Fraction of an interstitial flux passing a band of dislocation loops

1. Premises and conventions

A steady flux of self-interstitials rises from the depth of a crystal and meets a band of dislocation loops on its way to the surface. I want the fraction T that gets past the loops and is absorbed at the surface. I first find how fast one loop captures interstitials from given surroundings, then how a sheet of such sinks shapes the mean density profile, and then I make the two consistent.

The surface is the plane z = 0, and the depth z increases into the crystal, which fills z > 0. The number of interstitials per volume is c. I count a flux J as positive when it points up, toward the surface, so Fick's law reads J = D ∂c/∂z, with a plus sign. My premises are these.

P1. The interstitials diffuse with a constant, isotropic diffusivity D. They do not drift, and between the loops they are neither created, trapped nor annihilated. The state is steady.

P2. The surface is a perfect sink: it holds c at its equilibrium value c_s, whatever flux arrives.

P3. The loops are circles of radius R lying in the plane z = d, with N loops per area, spread evenly on the large scale. R, N and d are held fixed. Each dislocation line is surrounded by a capture tube of radius r_c ≪ R. Capture is limited by diffusion to this tube, so its wall stays at the density c_l that is in equilibrium with the loop. The disc enclosed by the line neither absorbs nor obstructs interstitials.

P4. Loop and surface hold equal equilibrium densities: c_l = c_s = c_eq.

P5. Below the band the upward flux, averaged over a plane of constant depth, has a given value J₀ > 0.

P6. The sheet is dilute: R ≪ d and R√N ≪ 1. Each loop then captures as an isolated loop would in a uniform ambient density, and I take for that density the lateral average of c at the depth d. In Section 7 I derive this choice, together with its leading correction, for a square array.

I write J_s for the mean flux into the surface and define T = J_s/J₀. It is convenient to work with the excess density u = c − c_eq. By P1 it obeys

∇²u = 0   (1)

outside the tubes, and by P2, P3 and P4 it vanishes both on the surface and on the wall of every tube.

2. Capture by one loop

I take a single loop in an unbounded crystal, with u = 0 on its tube and u tending to an ambient value u_a far away. Let q be the number of interstitials it absorbs per time. Equation (1) is linear, so the field is proportional to u_a, and the flux carries one factor D. Hence

q = D Λ u_a,   (2)

which defines a length Λ fixed by the shape of the tube. I call it the capture length.

The building block is the point sink. The field u = u_a − q/(4πDs), with s the distance from the sink, satisfies (1) for s > 0. The inward current through a sphere about the sink is 4πs²D ∂u/∂s = q, as it should be. Far from the loop its field takes this form, since the same current has to cross every sphere that encloses it.

Next I spread a sink evenly along the centre line of the tube. Let ρ be the distance from the axis of the loop and h the distance from its plane. The factor 1/s is then replaced by its average over the circle,

Φ(ρ, h) = (1/2π) ∫ dφ / √(R² + ρ² + h² − 2Rρ cos φ),   φ from 0 to 2π.   (3)

As a superposition of point fields, Φ satisfies Laplace's equation off the circle, and it tends to 1/s far away. The distances from the field point to the nearest and the farthest point of the circle are

s₋ = √((ρ − R)² + h²),   s₊ = √((ρ + R)² + h²).

With φ = 2χ and cos 2χ = cos²χ − sin²χ, the expression under the root in (3) becomes s₊² sin²χ + s₋² cos²χ. The two halves of the circle contribute equally, and dφ = 2 dχ, so

Φ = (2/π) ∫ dχ / √(s₊² sin²χ + s₋² cos²χ),   χ from 0 to π/2.   (4)

On the wall of the tube s₋ = r_c, while s₊ runs from 2R − r_c on the inner side to 2R + r_c on the outer side. The integrand of (4) decreases as s₊ grows. On the wall, Φ therefore lies between a largest value Φ_max, reached at s₊ = 2R − r_c, and a smallest value Φ_min, reached at s₊ = 2R + r_c.

Since Φ varies over the wall, the uniform ring does not itself meet the boundary condition, but it brackets the field that does. For that field I put v = (u_a − u)/u_a. This function is harmonic, equals 1 on the wall, and falls off as q/(4πDu_a s) = Λ/(4πs). On the wall,

Φ/Φ_max ≤ v ≤ Φ/Φ_min.

All three functions are harmonic outside the tube and vanish at infinity. By the maximum principle, a harmonic function that vanishes at infinity and is non-negative on the wall is non-negative throughout the outer region. Applied to the two differences, this carries the inequalities to every point outside the tube. Comparing the coefficients of 1/s far away, I get

4π/Φ_max ≤ Λ ≤ 4π/Φ_min.   (5)

3. The thin-tube limit

To evaluate (4) on the wall I put η = s₋/s₊, which is small by P3. Then Φ = 2I/(πs₊), where

I = ∫ dχ / √(sin²χ + η² cos²χ),   χ from 0 to π/2.

I split the range at an angle χ₀ with η ≪ χ₀ ≪ 1. Below χ₀ I may replace sin χ by χ and cos χ by 1, and this part gives

∫ dχ / √(χ² + η²) = arsinh(χ₀/η) → ln(2χ₀/η).

Above χ₀ the term η² cos²χ is small beside sin²χ, and this part gives

∫ dχ / sin χ = −ln tan(χ₀/2) → ln(2/χ₀).

The arrows stand for the limit in which χ₀ and η/χ₀ both go to zero. The splitting angle cancels in the sum, which is I = ln(4/η). Close to the line, therefore,

Φ = (2/(πs₊)) ln(4s₊/s₋).   (6)

On the wall s₋ = r_c, and s₊/(2R) tends to 1 at every point as r_c/R → 0. Both Φ_max and Φ_min then approach L/(πR), with the abbreviation L = ln(8R/r_c). The two bounds in (5) close on each other, and the capture length of a thin loop is

Λ = 4π²R/L = 4π²R / ln(8R/r_c).   (7)

Dividing (2) by the circumference 2πR, I find that each unit length of dislocation line absorbs 2πDu_a/L interstitials per time.

4. The mean profile across the sheet

I now return to the half-space with all its loops. Let ū(z) be the average of u over a large area at the depth z. Because the tubes are thin, I place their sinks in the plane z = d, where they remove Nq interstitials per area and time.

I average the steady diffusion equation, with these sinks included, over the area. By the divergence theorem the derivatives along the plane turn into an integral over the rim of the area. That integral grows as the perimeter, so it drops out when I divide by the area and let the area grow. What remains is

D d²ū/dz² = Nq δ(z − d),   (8)

where δ is the Dirac delta function. Thus ū is linear on either side of the band and continuous across it, and its slope jumps at z = d. Above the band the slope is J_s/D, and ū(0) = 0 by P2. Below the band the slope is J₀/D by P5. This gives

ū(z) = J_s z/D   for 0 ≤ z ≤ d,
ū(z) = J_s d/D + J₀(z − d)/D   for z ≥ d.   (9)

Integrating (8) across the band gives the jump of the flux,

J₀ = J_s + Nq.   (10)

What arrives from below is shared between the surface and the loops. I have not used the ambient density of P6 in (9) or (10), so both hold whatever the value of q turns out to be.

5. The transmitted fraction

By P6 the ambient density of each loop is u_a = ū(d), and by (9) this equals J_s d/D. By P4 the excess that drives capture at the tube is the same excess that drives the flow to the surface. Equation (2) then becomes

q = D Λ · J_s d/D = Λ d J_s.   (11)

Inserting this in (10), I have J₀ = J_s(1 + NΛd). With (7), the transmitted fraction is

T = 1/(1 + NΛd) = 1/[1 + 4π²RNd / ln(8R/r_c)].   (12)

Its range of validity is P1 to P6. The product NΛd is a pure number, since N is an inverse area and Λ and d are lengths. From (11) it equals Nq/J_s, the ratio of the flux captured to the flux transmitted. I draw four consequences.

First, D, c_eq and J₀ have all dropped out. The surface takes the flux (D/d)ū(d) and the band takes the flux DNΛū(d). Both are proportional to the same diffusivity and the same excess density, so their ratio is set by the geometry.

Second, the captured fraction is 1 − T = NΛd/(1 + NΛd). For NΛd ≪ 1 it tends to NΛd, and for NΛd ≫ 1 the transmission tends to 1/(NΛd). Half of the flux passes at the loop density

N_half = 1/(Λd) = L/(4π²Rd).   (13)

A deeper band transmits less than a shallower one with the same loops. It takes a larger excess ū(d) to drive a given flux over the longer distance to the surface, and the loops capture in proportion to that excess.

Third, without loops the profile would be J₀z/D. By (9), the profile above the band is T·J₀z/D. At a given supply, the band therefore lowers the mean excess density at every depth between itself and the surface by the same factor T.

Fourth, I can compare bands that store the same number of interstitials per area at the same depth. If each loop stores a number proportional to its area, NR² is the same for all of them. Then NΛd varies as 1/(RL), and at fixed r_c

d ln(NΛd)/d ln R = −1 − 1/L.

This is negative, so the band with fewer and larger loops transmits more.

6. What the equality of the two densities does

To see how P4 enters, I drop it for this section. I measure u from the surface value c_s and put Δc = c_l − c_s. Equations (9) and (10) are unchanged. The wall of the tube now sits at u = Δc, so the argument of Section 2 applies to u − Δc and gives q = DΛ(u_a − Δc). With u_a = J_s d/D, the balance (10) reads

J₀ = J_s + NΛ(J_s d − DΔc),

and solving for J_s gives

J_s/J₀ = (1 + NΛDΔc/J₀)/(1 + NΛd).   (14)

For unequal densities the ratio thus depends on the supply and on the diffusivity. If Δc is positive and J₀ = DΔc/d, the ratio is 1 and the loops neither gain nor lose interstitials. At a smaller supply they emit, and the surface receives more than comes from below. Equation (14) reduces to (12) for Δc = 0, and it approaches (12) when NΛD|Δc| ≪ J₀. From here on P4 holds again.

7. The ambient density in a square array

The choice u_a = ū(d) in P6 counts the surrounding loops as a smooth sheet. I test it by keeping them discrete. I put the loops on a square lattice of period a = 1/√N, so that by symmetry all have the same q. To leading order in R/a and R/d, the other loops act on a chosen loop as point sinks, and its ambient density is the value at its centre of the field produced by everything except itself.

To satisfy P2, I pair each sink at the depth d with an image source of equal strength at z = −d. With s_j and s_j′ the distances from the field point to sink j and to its image,

u = J₀z/D − (q/(4πD)) Σ (1/s_j − 1/s_j′).   (15)

On the surface s_j = s_j′, so u = 0. The lateral average of the sum is

N ∫ 2πρ dρ [1/√(ρ² + (z − d)²) − 1/√(ρ² + (z + d)²)] = 2πN(z + d − |z − d|),

with ρ running from 0 to ∞. This is 4πNz above the band and the constant 4πNd below it. The mean flux below the band is therefore J₀, as P5 demands, and the average of (15) reproduces (9) and (10).

At the centre of the chosen loop I leave out its own sink but keep its image. I label the other sites by integers m and n, put k = √(m² + n²) and x = d/a, and write Σ′ for a sum over all pairs (m, n) except (0, 0). Then

u_a = J₀d/D − qS/(4πD),
aS = −1/(2x) + Σ′ [1/k − 1/√(k² + 4x²)].   (16)

The terms of the sum are positive and fall off as 2x²/k³, so it converges. The smooth sheet would give 4πNd in place of S, that is, 4πx in place of aS. I call the difference γ = 4πx − aS. Using (9) and (10), I can write (16) as

u_a = ū(d) + γq/(4πDa).

I insert this in (2) and collect the terms in q:

q(1 − γε) = DΛū(d),   where ε = Λ/(4πa) = πR√N/L.

For γε < 1 the steps of Section 5 go through with Λ/(1 − γε) in place of Λ, and they give

T_array = 1/[1 + NΛd/(1 − γε)].   (17)

It remains to find γ. I use 1/s = (2/√π) ∫ exp(−s²t²) dt, where t runs from 0 to ∞, as it does below unless I state other limits. With θ(t) = Σ exp(−n²t²), summed over all integers n, the lattice sum in (16) factorises:

aS = (2/√π) ∫ [θ²(1 − exp(−4x²t²)) − 1] dt.

The value for the smooth sheet has the similar form

4πx = (2/√π) ∫ (π/t²)(1 − exp(−4x²t²)) dt.

Subtracting, and writing w(t) = θ² − π/t², I obtain γ = γ₀ + γ₁(x), with

γ₀ = (2/√π) ∫ (1 − w) dt,   γ₁(x) = (2/√π) ∫ w exp(−4x²t²) dt.

Poisson's summation formula gives θ(t) = (√π/t) θ(π/t), and hence w = (π/t²) Σ′ exp(−π²k²/t²). I integrate γ₁ term by term with the standard integral ∫ t⁻² exp(−A/t² − Bt²) dt = (1/2)√(π/A) exp(−2√(AB)), valid for positive A and B. Taking A = π²k² and B = 4x², I get

γ₁(x) = Σ′ exp(−4πxk)/k.   (18)

For γ₀, the same Poisson formula shows that the substitution t → π/t turns the integral of 1 − w from 0 to √π into the integral from √π to ∞. So γ₀ is 4/√π times the integral of 1 − w = π/t² − Σ′ exp(−k²t²) from √π to ∞. In terms of the complementary error function,

γ₀ = 4 − 2 Σ′ erfc(√π k)/k = 3.900.   (19)

Now I can bound γ. By (18), γ₁ is positive and decreases with x. For x ≥ 1/2, therefore, γ lies between γ₀ and γ₀ + γ₁(1/2) = 3.908, which is less than 2π. For x < 1/2, the positive sum in (16) gives aS > −1/(2x), and so γ < 2π + 1/(2x). This last bound covers both ranges. Multiplying it by ε, I find

0 < γε < (π/L)[2πR√N + R/(2d)].   (20)

The two terms on the right contain the two ratios that P6 takes to be small. As they go to zero, (17) goes over into (12), which justifies the choice u_a = ū(d) for this array. The limit does not require weak capture: NΛd = 4πεx, and this can be of order one or larger at small ε if the band lies many loop spacings deep.

8. Numerical illustration

I take a loop band at the depth d = 80 nm in germanium at 500 °C and impose P1 to P6 on it as a model. For the loops I assume a radius R = 5 nm, a capture radius r_c = 0.5 nm and a density N = 10¹⁰ cm⁻². With the loop population fixed, the temperature acts through D and c_eq, and neither appears in (12). No measured property of germanium enters, and the numbers that follow belong to the model with these assumed parameters.

The ratios that the premises take to be small are r_c/R = 0.100, R/d = 0.0625 and R√N = 0.0500. The logarithm is L = 4.38, and (7) gives the capture length Λ = 45.0 nm. The ratio of captured to transmitted flux is NΛd = 0.360, so that by (12)

T = 1/(1 + 0.360) = 0.735.

For the finite thickness of the tube, the integral (4) and the bounds (5) put Λ between 43.3 nm and 46.8 nm. In T = 1/(1 + NΛd), these limits correspond to values between 0.728 and 0.743.

If the same loops sit on a square lattice, the period is a = 100 nm, so x = 0.800 and ε = 0.0358. Equations (18) and (19) give γ = 3.90, and hence γε = 0.140. With Λ from (7), equation (17) then yields T_array = 0.705, which is lower than the dilute-sheet value by 0.030.

In the dilute-sheet result (12), the model band captures 26.5 % of the interstitials arriving from below and passes 73.5 % of them to the surface.

The loop density N is varied in the plot, which shows the transmitted fraction of the dilute sheet (12) and of the square array (17) at fixed d = 80 nm, R = 5 nm and r_c = 0.5 nm. The dilute-sheet curve falls from nearly 1 and passes through 1/2 at N_half = 2.77 × 10¹⁰ cm⁻². The array follows it closely at low density and drops below it as R√N grows and the sheet ceases to be dilute.

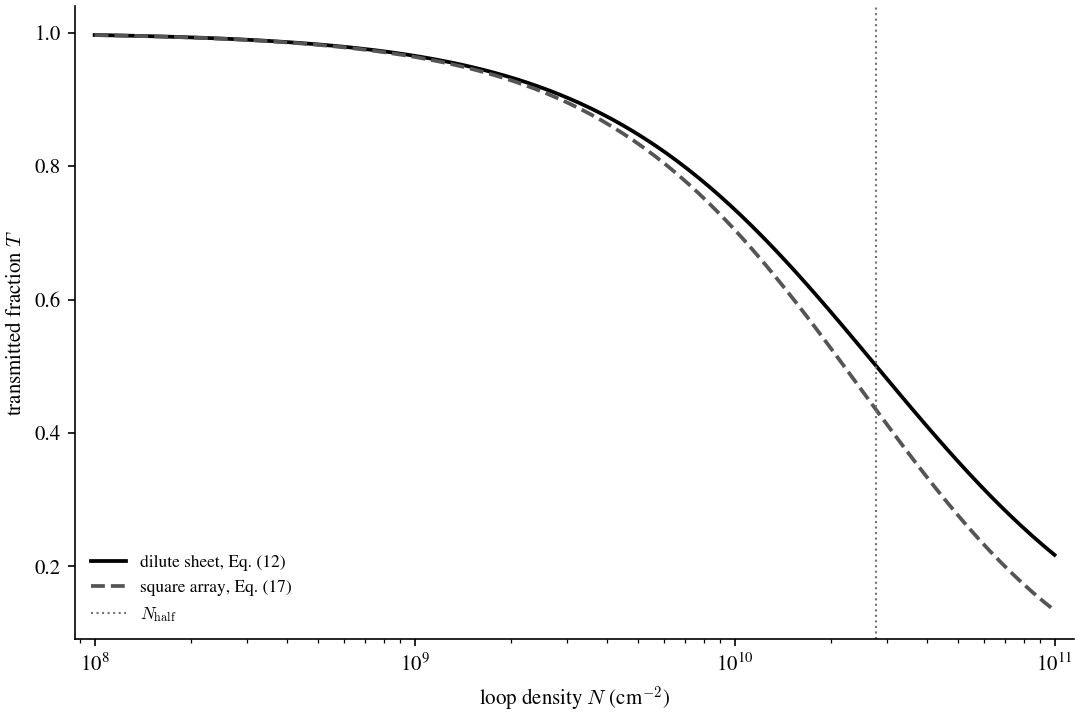

